DYNODE CHAIN: GAIN AND EXCESS NOISE

Conventions
- One electron strikes dynode 1. The dynodes are numbered k = 1 … n.
- N_k is the number of electrons leaving dynode k, and N_0 = 1. Every one of them strikes dynode k+1.
- Each incident electron releases a Poisson number of secondaries with mean δ_k > 0, independently of all other electrons.
- ⟨…⟩ is the mean over many cascades. M_k = ⟨N_k⟩, M_0 = 1.
- Gain: G = M_n. Excess noise factor: F = ⟨N_n²⟩/⟨N_n⟩².
- q is the elementary charge; currents are counted as positive magnitudes.

PROBLEM 1. One dynode

Find the generating function g(s) = ⟨s^m⟩ of the number m of secondaries from one incident electron. Deduce the mean, the variance and F for a single dynode of yield δ.

Solution
The Poisson probabilities are p(m) = e^(−δ) δ^m/m!. Hence

g(s) = e^(−δ) Σ_m (δs)^m/m! = exp[δ(s − 1)].

Derivatives at s = 1 give factorial moments:

g(1) = 1, g′(1) = ⟨m⟩ = δ, g″(1) = ⟨m(m − 1)⟩ = δ².

Then ⟨m²⟩ = δ² + δ, so the variance is δ and

F = (δ² + δ)/δ² = 1 + 1/δ.

PROBLEM 2. Adding a stage

Let Φ_k(s) = ⟨s^(N_k)⟩. Express Φ_k through Φ_(k−1). Find how the first two moments change at dynode k.

Solution
Fix N_(k−1) = N first. The output of dynode k is then a sum of N independent Poisson numbers, and its generating function is the product g_k(s)^N. Averaging over N gives

Φ_k(s) = ⟨g_k(s)^(N_(k−1))⟩ = Φ_(k−1)(g_k(s)), with g_k(s) = exp[δ_k(s − 1)].

First derivative at s = 1, using g_k(1) = 1:

M_k = δ_k M_(k−1).

Second derivative at s = 1:

Φ_k″(1) = Φ_(k−1)″(1) g_k′(1)² + Φ_(k−1)′(1) g_k″(1)
= δ_k² [Φ_(k−1)″(1) + M_(k−1)]
= δ_k² ⟨N_(k−1)²⟩.

The last step uses ⟨N²⟩ = ⟨N(N − 1)⟩ + ⟨N⟩. The same identity at dynode k gives

⟨N_k²⟩ = δ_k² ⟨N_(k−1)²⟩ + M_k.

The first term is the old mean square, magnified by δ_k². The second is the Poisson variance added by dynode k.

PROBLEM 3. The whole chain

Solve the two recursions for n dynodes.

Solution
The means multiply. From M_0 = 1,

G = δ_1 δ_2 ⋯ δ_n.

Write F_k = ⟨N_k²⟩/M_k² and divide the second-moment recursion by M_k² = δ_k² M_(k−1)²:

F_k = F_(k−1) + 1/M_k.

The single incident electron has F_0 = 1. Summation gives

F = 1 + 1/δ_1 + 1/(δ_1δ_2) + … + 1/(δ_1δ_2⋯δ_n).

Stage k contributes the inverse of the mean number of electrons that leave it. The yield δ_1 divides every term after the leading 1, whereas δ_n divides the last term alone.

PROBLEM 4. Equal stages, and one better dynode

(a) Evaluate F for n equal stages of yield δ > 1, and its limit for n → ∞.
(b) Replace one dynode by one of yield H > δ. Which position gives the smallest F?
(c) Evaluate F for that position.

Solution
(a) The sum is geometric:

F = Σ_(k=0…n) δ^(−k) = (δ − δ^(−n))/(δ − 1) → δ/(δ − 1).

(b) Put the better dynode at position j. Then M_k = δ^k for k < j, and M_k = Hδ^(k−1) for k ≥ j. Moving it from j to j+1 changes M_j alone, from Hδ^(j−1) to δ^j. Therefore

F(j+1) − F(j) = δ^(−j) − 1/(Hδ^(j−1)) = δ^(−j) (1 − δ/H) > 0.

Each step down the chain raises F, so position 1 is best. The gain Hδ^(n−1) is the same for every position.

(c) With the better dynode first,

F = 1 + (1/H) Σ_(k=0…n−1) δ^(−k) = 1 + δ(1 − δ^(−n))/[H(δ − 1)] → 1 + δ/[H(δ − 1)].

PROBLEM 5. What F does to a signal

(a) In a time T the photocathode sends a Poisson number of electrons, mean μ, to dynode 1. They start independent cascades, and all charge of each cascade is collected within T. Find the mean and variance of the total number A of anode electrons, and the noise of the anode current averaged over T.
(b) Find the mean and standard deviation of the output for exactly one and exactly two primary electrons.

Solution
(a) Averaging Φ_n(s)^K over the Poisson number K of primaries gives

Ψ(s) = ⟨s^A⟩ = exp[μ(Φ_n(s) − 1)].

At s = 1:

Ψ′ = μG, Ψ″ = μ²G² + μΦ_n″(1).

Var A = Ψ″ + Ψ′ − (Ψ′)² = μ[Φ_n″(1) + G] = μ⟨N_n²⟩ = μG²F.

The relative variance is Var A/⟨A⟩² = F/μ. A multiplier with a fixed, noiseless gain would have 1/μ. So F is the factor by which the number of primaries must grow to restore the noiseless-gain precision.

The averaged anode current is qA/T. With the cathode current I_c = qμ/T, its mean is GI_c and its variance is

σ² = q²μG²F/T² = qI_cG²F/T = 2qI_cG²F B, where B = 1/(2T).

(b) For one primary, the mean is G and the variance is ⟨N_n²⟩ − G² = G²(F − 1). For two independent primaries, means and variances add:

one: mean G, standard deviation G√(F − 1);
two: mean 2G, standard deviation G√[2(F − 1)].

Define the separation D as the distance between the means divided by the sum of the standard deviations:

D = 1/[(1 + √2)√(F − 1)].

PROBLEM 6. Supply voltage

A divider gives each stage a fixed fraction f_k of the supply voltage V. The yields follow δ_k = a_k(f_kV)^κ, with constant a_k and a common exponent κ. Find the relative change of G and the change of F for a small change dV.

Solution
Each yield scales as V^κ, so the product of n yields scales as V^(nκ). Taking the logarithm and differentiating,

dG/G = nκ dV/V.

The partial product M_k contains k yields and scales as V^(kκ). Hence d(1/M_k) = −(kκ/M_k) dV/V, and

dF = −κ (Σ_(k=1…n) k/M_k) dV/V.

All n stages enter the gain drift with equal weight. In the drift of F, the term 1/M_k has weight k/M_k.

PROBLEM 7. GaP(Cs) first dynode

A model photomultiplier has n = 10 dynodes. The first is GaP(Cs) with assumed yield H = 25; the others have assumed yield δ = 4. The number of stages and the common voltage exponent κ = 0.7 are assumed too. All premises above apply.

(a) Find G and F. Compare with the same dynodes rearranged so that GaP(Cs) comes last.
(b) Can one and two primary electrons be told apart, if D > 1 is the criterion?
(c) The cathode current is 1 pA, averaged over 1 ms. Find the mean anode current and its noise.
(d) What voltage change shifts the gain by 1 %? What does it do to F?

Solution
(a) The gain is the same in both orders:

G = Hδ^(n−1) = 6.55 × 10⁶.

GaP(Cs) first, from Problem 4(c):

F = 1 + δ(1 − δ^(−n))/[H(δ − 1)] = 1.0533.

The first dynode supplies 1/H = 0.040 of the excess F − 1 = 0.0533, a share of 75.0 %.

GaP(Cs) last:

F = 1 + Σ_(k=1…n−1) δ^(−k) + 1/(Hδ^(n−1)) = 1.3333.

This agrees within one part in 10^5 with n equal stages of yield δ. In last place the better dynode raises the gain by H/δ = 6.25 over that equal chain, but leaves F at nearly δ/(δ − 1).

For equal relative precision, the order with GaP(Cs) last needs 1.27 times as many primary electrons.

(b) The relative width of the single-electron output is √(F − 1):

GaP(Cs) first: width 23.1 %, D = 1.79;
GaP(Cs) last: width 57.7 %, D = 0.717.

The criterion is met with GaP(Cs) first and missed with GaP(Cs) last.

With the better dynode first, D rises with its yield H and passes the criterion at H = 7.77; with the better dynode last, D stays practically constant below 1. The plot shows D against H for both orders, with n = 10 dynodes and the yield δ = 4 of the others held fixed.

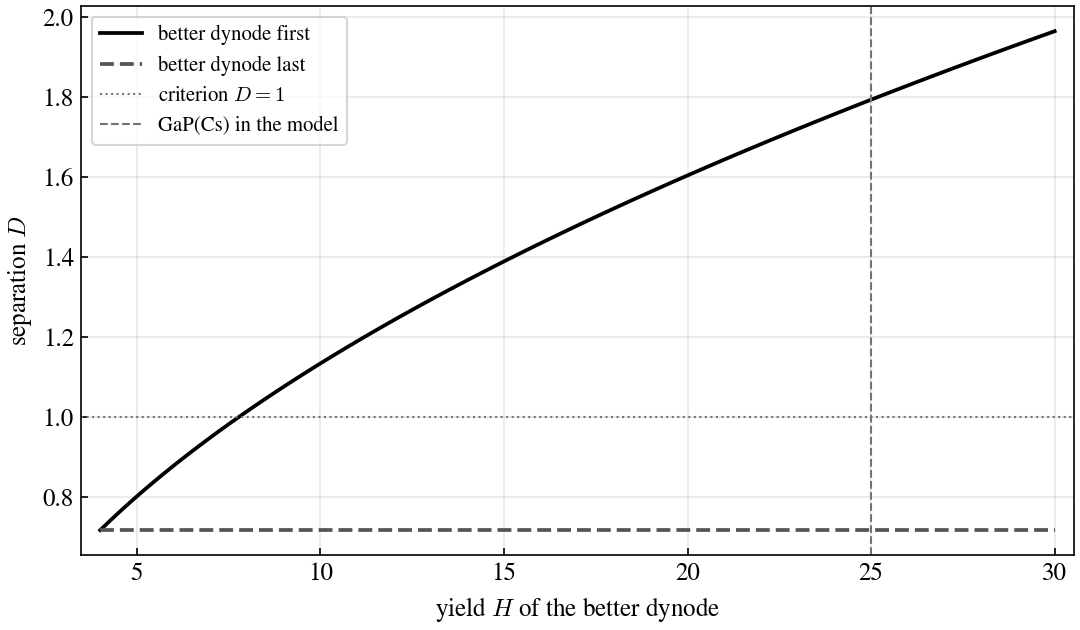

(c) The mean number of primaries is μ = I_cT/q = 6240. The mean anode current is

GI_c = 6.55 × 10⁻⁶ A.

Its standard deviation, with GaP(Cs) first, is

σ = G√(qI_cF/T) = 8.51 × 10⁻⁸ A,

which is 1.30 % of the mean. This equals √(F/μ), as Problem 5 requires.

(d) The gain exponent is nκ = 7.0. To first order,

dV/V = (dG/G)/(nκ) = 0.143 %.

Inserting this change into the full power law gives a gain rise of 1.00 %, which confirms the linear estimate.

For the order with GaP(Cs) first, Σ k/M_k = 0.0711. The same voltage rise changes F by

dF = −κ (Σ k/M_k) dV/V = −7.11 × 10⁻⁵.

In magnitude, the relative change of the gain is more than 100 times that of F.

Result for the model: placing the yield of 25 first gives G = 6.55 × 10⁶ with F = 1.0533, and a relative voltage change is multiplied by 7.0 in the gain.